\section*{Release of a silicon strip: the linear-parabolic law for the buried oxide}

\subsection*{Problem}

A silicon-on-insulator wafer has a buried oxide of thickness $H=2\ \mu\mathrm{m}$ between the handle wafer and the device layer. Two long parallel trenches, cut through the device layer and the oxide, bound a strip of width $W=2$ mm. At time $t=0$ the wafer enters aqueous HF. The acid removes the oxide sideways from both trenches. Under each edge of the strip it opens a channel of height $H$ and length $d(t)$, with $d(0)=0$. The strip is released when the two etch fronts meet.

The coordinate $x$ runs along one channel, from the mouth at $x=0$ to the front at $x=d$. The HF concentration is $C(x,t)$, in moles per unit volume of liquid. Fluxes count as positive towards the front, and a dot denotes a time derivative.

\paragraph{Model.}
\begin{enumerate}
\item The front is plane and $C$ is uniform over the cross-section of the channel. The silicon walls are rigid, inert and impermeable.
\item The liquid in the channel is at rest. HF moves by Fick diffusion with a constant coefficient $D$.
\item The bath holds the mouth at a constant concentration $C_b$.
\item The front advances with velocity $\dot d=kC_s$, where $C_s=C(d,t)$ and $k$ is a constant. The reaction products affect neither $k$ nor $D$.
\item The oxide is consumed with the assumed stoichiometry
\begin{equation*}
\mathrm{SiO_2+6\,HF\longrightarrow H_2SiF_6+2\,H_2O},
\end{equation*}
which uses $\beta$ moles of HF per unit volume of oxide.
\end{enumerate}

\paragraph{Data.}
The bath concentration is $C_b=2.0 \times 10^{4}\ \mathrm{mol/m^3}$, and the mass of one $\mathrm{SiO_2}$ formula unit is $m=60.08$ amu. The oxide has an assumed density $\rho=2.2\ \mathrm{g/cm^3}$, and HF has an assumed diffusion coefficient $D=5.0 \times 10^{-10}\ \mathrm{m^2/s}$. A hypothetical calibration in the same bath gives an undercut $d_1=30\ \mu\mathrm{m}$ after $t_1=20$ min. All numerical results are those of this model.

\paragraph{Questions.}
\begin{enumerate}
\item[(a)] Derive the relation between $d$ and $t$ for quasi-steady diffusion, and find its limits for short and long channels.
\item[(b)] Find $\beta$, $k$ and the channel length at which $C_s$ has fallen to $C_b/2$.
\item[(c)] Find the release time, and the concentration and velocity at the front at release. How much oxide remains if the etch is timed by extrapolating the calibration linearly?
\item[(d)] Long slots of width $w=20\ \mu\mathrm{m}$, parallel to the trenches and of the same depth, divide the width $W$ into $n$ equal ribbons. Each slot is held at $C_b$. Find the smallest $n$ that gives release within $t_m=120$ min.
\item[(e)] Bound the error that the quasi-steady approximation makes in the release time.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The law}

The flux is $J=-D\,\partial C/\partial x$. Conservation of HF in the channel gives
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad 0<x<d(t),\qquad C(0,t)=C_b .
\label{eq:diff}
\end{equation}
In a time $\delta t$ the front sweeps a volume $\dot d\,\delta t$ per unit area. Dissolving the oxide in this volume takes $\beta\dot d\,\delta t$ moles of HF per unit area. Filling it with liquid of concentration $C_s$ takes a further $C_s\dot d\,\delta t$. Diffusion supplies both amounts, so at the front
\begin{equation}
-D\left.\frac{\partial C}{\partial x}\right|_{x=d}=(\beta+C_s)\,\dot d,\qquad \dot d=kC_s .
\label{eq:front}
\end{equation}
Supply and consumption are both proportional to the cross-section, so $H$ cancels.

The quasi-steady approximation drops the two terms that describe storage of HF in the liquid: $\partial C/\partial t$ in \eqref{eq:diff}, and $C_s$ beside $\beta$ in \eqref{eq:front}. Part (e) shows that the resulting relative error in the time is less than $C_b/\beta$. With $\partial^2C/\partial x^2=0$ the profile is linear and the flux is uniform:
\begin{equation}
C=C_b-(C_b-C_s)\frac{x}{d},\qquad J=D\,\frac{C_b-C_s}{d}.
\end{equation}
The front condition becomes
\begin{equation}
D\,\frac{C_b-C_s}{d}=\beta kC_s .
\end{equation}
Solve for the concentration at the front:
\begin{equation}
C_s=\frac{C_b}{1+d/\ell},\qquad \ell=\frac{D}{\beta k}.
\label{eq:cs}
\end{equation}
Units: $k$ is in $\mathrm{m^4\,mol^{-1}\,s^{-1}}$ and $\beta$ in $\mathrm{mol\,m^{-3}}$. Hence $\beta k$ is a velocity and $\ell$ is a length. At $d=\ell$ the front sees half the bath concentration.

Insert \eqref{eq:cs} into $\dot d=kC_s$:
\begin{equation}
\left(1+\frac{d}{\ell}\right)\dot d=v_0,\qquad v_0=kC_b .
\label{eq:ode}
\end{equation}
The left side is the time derivative of $d+d^2/(2\ell)$. Integration from $d(0)=0$ gives the linear-parabolic law
\begin{equation}
\boxed{\,d+\frac{\beta k}{2D}\,d^2=kC_b\,t\,}
\label{eq:law}
\end{equation}
under premises 1 to 5 and quasi-steady diffusion, up to the moment at which the fronts meet.

Division by $kC_b$ splits the time into a reaction part and a diffusion part:
\begin{equation}
t=t_{\mathrm{lin}}+t_{\mathrm{par}},\qquad
t_{\mathrm{lin}}=\frac{d}{kC_b},\qquad
t_{\mathrm{par}}=\frac{\beta d^2}{2DC_b}.
\label{eq:split}
\end{equation}
Their ratio is $t_{\mathrm{par}}/t_{\mathrm{lin}}=d/(2\ell)$, so they are equal at $d=2\ell$. The positive root of \eqref{eq:law} is
\begin{equation}
d(t)=\ell\left(\sqrt{1+\frac{2v_0t}{\ell}}-1\right).
\label{eq:root}
\end{equation}
The two limits are
\begin{equation}
d\simeq kC_b\,t\quad(d\ll\ell),\qquad
d\simeq\sqrt{\frac{2DC_b\,t}{\beta}}\quad(d\gg\ell).
\end{equation}
In the short channel $C_s\simeq C_b$: the reaction sets the rate and $D$ drops out. In the long channel $C_s\ll C_b$: diffusion sets the rate and $k$ drops out.

\subsubsection*{(b) Constants}

One mole of oxide has the mass $N_Am=0.06008$ kg, where $N_A$ is the Avogadro constant, and consumes six moles of HF. Therefore
\begin{equation}
\beta=\frac{6\rho}{N_Am}
=\frac{6\times 2200\ \mathrm{kg\,m^{-3}}}{0.06008\ \mathrm{kg\,mol^{-1}}}
=2.20 \times 10^{5}\ \mathrm{mol\,m^{-3}} .
\end{equation}
Equation \eqref{eq:law} is linear in $k$. Solve it at the calibration point $(t_1,d_1)$:
\begin{equation}
k=\frac{d_1}{C_bt_1-\beta d_1^2/(2D)} .
\end{equation}
The two terms of the denominator are
\begin{align*}
C_bt_1&=2.400 \times 10^{7}\ \mathrm{mol\,s\,m^{-3}},\\
\frac{\beta d_1^2}{2D}&=1.98 \times 10^{5}\ \mathrm{mol\,s\,m^{-3}} .
\end{align*}
Their difference is positive, as a positive $k$ requires. Then
\begin{equation}
k=\frac{3.00 \times 10^{-5}\ \mathrm{m}}{2.380 \times 10^{7}\ \mathrm{mol\,s\,m^{-3}}}
=1.26 \times 10^{-12}\ \mathrm{m^4\,mol^{-1}\,s^{-1}} .
\end{equation}
The initial velocity of the front is
\begin{equation}
v_0=kC_b=2.52 \times 10^{-8}\ \mathrm{m/s}=1.51\ \mu\mathrm{m/min}.
\end{equation}
The concentration at the front falls to $C_b/2$ at the length
\begin{equation}
\ell=\frac{D}{\beta k}
=\frac{5.0 \times 10^{-10}\ \mathrm{m^2\,s^{-1}}}{2.77 \times 10^{-7}\ \mathrm{m\,s^{-1}}}
=1.81\ \mathrm{mm}.
\end{equation}
The calibration has $d_1/\ell=0.0166$ and lies in the short-channel limit.

\subsubsection*{(c) Release}

Each front travels $d_r=W/2=1$ mm, so $d_r/\ell=0.554$. The two parts of \eqref{eq:split} are
\begin{align}
t_{\mathrm{lin}}&=\frac{0.00100\ \mathrm{m}}{2.52 \times 10^{-8}\ \mathrm{m\,s^{-1}}}
=3.97 \times 10^{4}\ \mathrm{s},\\
t_{\mathrm{par}}&=\frac{(2.20 \times 10^{5}\ \mathrm{mol\,m^{-3}})\,(0.00100\ \mathrm{m})^2}
{2\,(5.0 \times 10^{-10}\ \mathrm{m^2\,s^{-1}})\,(2.0 \times 10^{4}\ \mathrm{mol\,m^{-3}})}
=1.10 \times 10^{4}\ \mathrm{s}.
\end{align}
The release time is their sum:
\begin{equation}
\boxed{\,t_r=11.02\ \mathrm{h}+3.05\ \mathrm{h}=14.07\ \mathrm{h}\,}
\end{equation}
Diffusion accounts for $21.7\,\%$ of it. At release, \eqref{eq:cs} and \eqref{eq:ode} give
\begin{align}
C_s&=\frac{C_b}{1+d_r/\ell}=1.29 \times 10^{4}\ \mathrm{mol\,m^{-3}},\\
\dot d&=kC_s=0.973\ \mu\mathrm{m/min}.
\end{align}
Both have fallen to $64.4\,\%$ of their initial values. The course of the etch follows from \eqref{eq:cs} and \eqref{eq:split}:

\begin{center}
\begin{tabular}{ccccc}
\hline
$d$ ($\mu$m) & $C_s/C_b$ & $t_{\mathrm{lin}}$ (min) & $t_{\mathrm{par}}$ (min) & $t$ (min)\\
\hline
$100$ & $0.948$ & $66.1$ & $1.8$ & $67.9$\\
$250$ & $0.878$ & $165.3$ & $11.4$ & $176.7$\\
$500$ & $0.783$ & $330.6$ & $45.8$ & $376.4$\\
$1000$ & $0.644$ & $661.2$ & $183.1$ & $844.3$\\
\hline
\end{tabular}
\end{center}

Linear extrapolation of the calibration sets the etch time to
\begin{equation}
t_e=t_1\frac{d_r}{d_1}=11.11\ \mathrm{h},
\end{equation}
which is shorter than $t_r$. By \eqref{eq:root} each front has then reached $d(t_e)=821\ \mu\mathrm{m}$. A ridge of oxide of width
\begin{equation}
W-2d(t_e)=357\ \mu\mathrm{m}
\end{equation}
still joins the strip to the handle wafer.

The front falls ever further behind the straight line extrapolated from the calibration, because $C_s$ drops as the channel lengthens. The figure shows this line and the undercut $d(t)$ of \eqref{eq:root}, with $v_0=1.51\ \mu\mathrm{m/min}$ and $\ell=1.81$ mm. The line reaches $d_r$ at $t_e=11.11$ h, when each front is still $179\ \mu\mathrm{m}$ short of the middle of the strip; the fronts meet only at $t_r=14.07$ h.

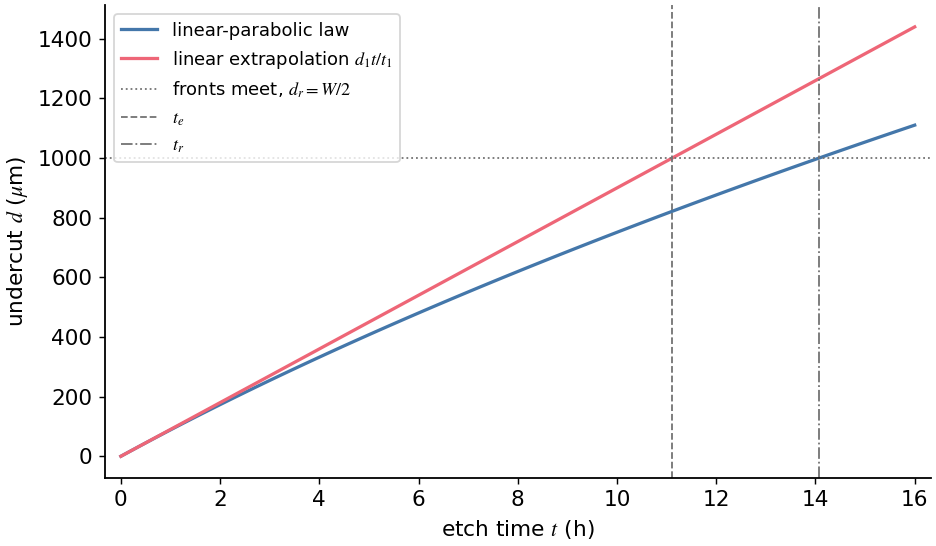

Equation \eqref{eq:split} also gives the response to each parameter with the others fixed. Doubling $C_b$ halves both parts and gives $7.04$ h. Doubling $k$ halves $t_{\mathrm{lin}}$ and gives $8.56$ h. Doubling $D$ halves $t_{\mathrm{par}}$ and gives $12.5$ h. No increase of $k$ brings the release time below $t_{\mathrm{par}}=3.05$ h.

\subsubsection*{(d) Slots}

In the allowed time a front with constant velocity $v_0$ would cover $v_0t_m=181.5\ \mu\mathrm{m}$. The distance given by \eqref{eq:root} is
\begin{equation}
d_m=\ell\left(\sqrt{1+\frac{2v_0t_m}{\ell}}-1\right)=173.2\ \mu\mathrm{m}.
\end{equation}
The $n$ ribbons are separated by $n-1$ slots. Each ribbon is etched from both edges, so each front has to travel
\begin{equation}
d_n=\frac{W-(n-1)w}{2n}.
\end{equation}
Since $t$ increases with $d$, the time limit is met when $d_n\le d_m$, that is, when
\begin{equation}
n\ge\frac{W+w}{2d_m+w}=5.51.
\end{equation}
The smallest integer is $n=6$, which takes $5$ slots. Then $d_n=158\ \mu\mathrm{m}$, and \eqref{eq:split} gives the release time
\begin{equation}
t_n=104.7\ \mathrm{min}+4.6\ \mathrm{min}=109.3\ \mathrm{min}.
\end{equation}
With one ribbon fewer the time is $133.7$ min, which exceeds $t_m$.

The slots shorten the path by the factor $d_r/d_n=6.32$. The reaction part falls by this factor and the diffusion part by its square. The total time therefore falls by a factor between the two, $t_r/t_n=7.73$.

\subsubsection*{(e) Error of the quasi-steady approximation}

Return to \eqref{eq:diff} and \eqref{eq:front} with both storage terms kept. Define the first moment of the concentration,
\begin{equation}
M(t)=\int_0^{d(t)}x\,C(x,t)\,\mathrm{d}x,\qquad M(0)=0 .
\end{equation}
Differentiate with the Leibniz rule, use \eqref{eq:diff}, and integrate by parts:
\begin{align}
\dot M&=C_s\,d\,\dot d+D\int_0^d x\,\frac{\partial^2C}{\partial x^2}\,\mathrm{d}x\nonumber\\
&=C_s\,d\,\dot d+D\,d\left.\frac{\partial C}{\partial x}\right|_{x=d}+D\,(C_b-C_s).
\end{align}
By \eqref{eq:front} the middle term equals $-(\beta+C_s)\,d\,\dot d$. The terms $C_s\,d\,\dot d$ cancel. With $C_s=\dot d/k$ in the last term,
\begin{equation}
\dot M=-\beta\,d\,\dot d+DC_b-\frac{D}{k}\,\dot d .
\end{equation}
Integrate from $t=0$ and divide by $DC_b$:
\begin{equation}
t=\frac{d}{kC_b}+\frac{\beta d^2}{2DC_b}+\frac{M}{DC_b}.
\label{eq:full}
\end{equation}
The first two terms are the quasi-steady time of \eqref{eq:split}, written $t_{\mathrm{qs}}$ from here on. The third term is the whole correction.

The concentration is non-negative. By \eqref{eq:front} it decreases towards the front wherever $C_s>0$, so it has no positive maximum there. The channel starts with zero length, and the maximum principle for \eqref{eq:diff} then places the largest value at the mouth. Thus $0\le C\le C_b$, and
\begin{equation}
0\le M\le C_b\int_0^d x\,\mathrm{d}x=\frac{C_bd^2}{2}.
\end{equation}
Insert this into \eqref{eq:full}. At the same $k$, $D$, $\beta$ and $C_b$, the time needed to reach the length $d$ obeys
\begin{equation}
t_{\mathrm{qs}}\le t\le t_{\mathrm{qs}}+\frac{d^2}{2D}.
\end{equation}
Now $d^2/(2D)=(C_b/\beta)\,t_{\mathrm{par}}$ and $t_{\mathrm{par}}/t_{\mathrm{qs}}=d/(d+2\ell)$. Hence
\begin{equation}
0\le\frac{t-t_{\mathrm{qs}}}{t_{\mathrm{qs}}}\le\frac{C_b}{\beta}\,\frac{d}{d+2\ell}<\frac{C_b}{\beta}.
\end{equation}
The condition $C_b\ll\beta$ is therefore sufficient for \eqref{eq:law} at any channel length.

Here $C_b/\beta=0.0910$. For the undivided strip,
\begin{equation}
\frac{d_r^2}{2D}=\frac{(0.00100\ \mathrm{m})^2}{2\,(5.0 \times 10^{-10}\ \mathrm{m^2\,s^{-1}})}=16.7\ \mathrm{min},
\end{equation}
which is $1.97\,\%$ of $t_r$. With storage included, its release time lies between $14.07$ h and $14.35$ h. For the ribbons of part (d) the correction is at most $d_n^2/(2D)=25.1$ s. They are released after at most $109.7$ min, within the limit $t_m$.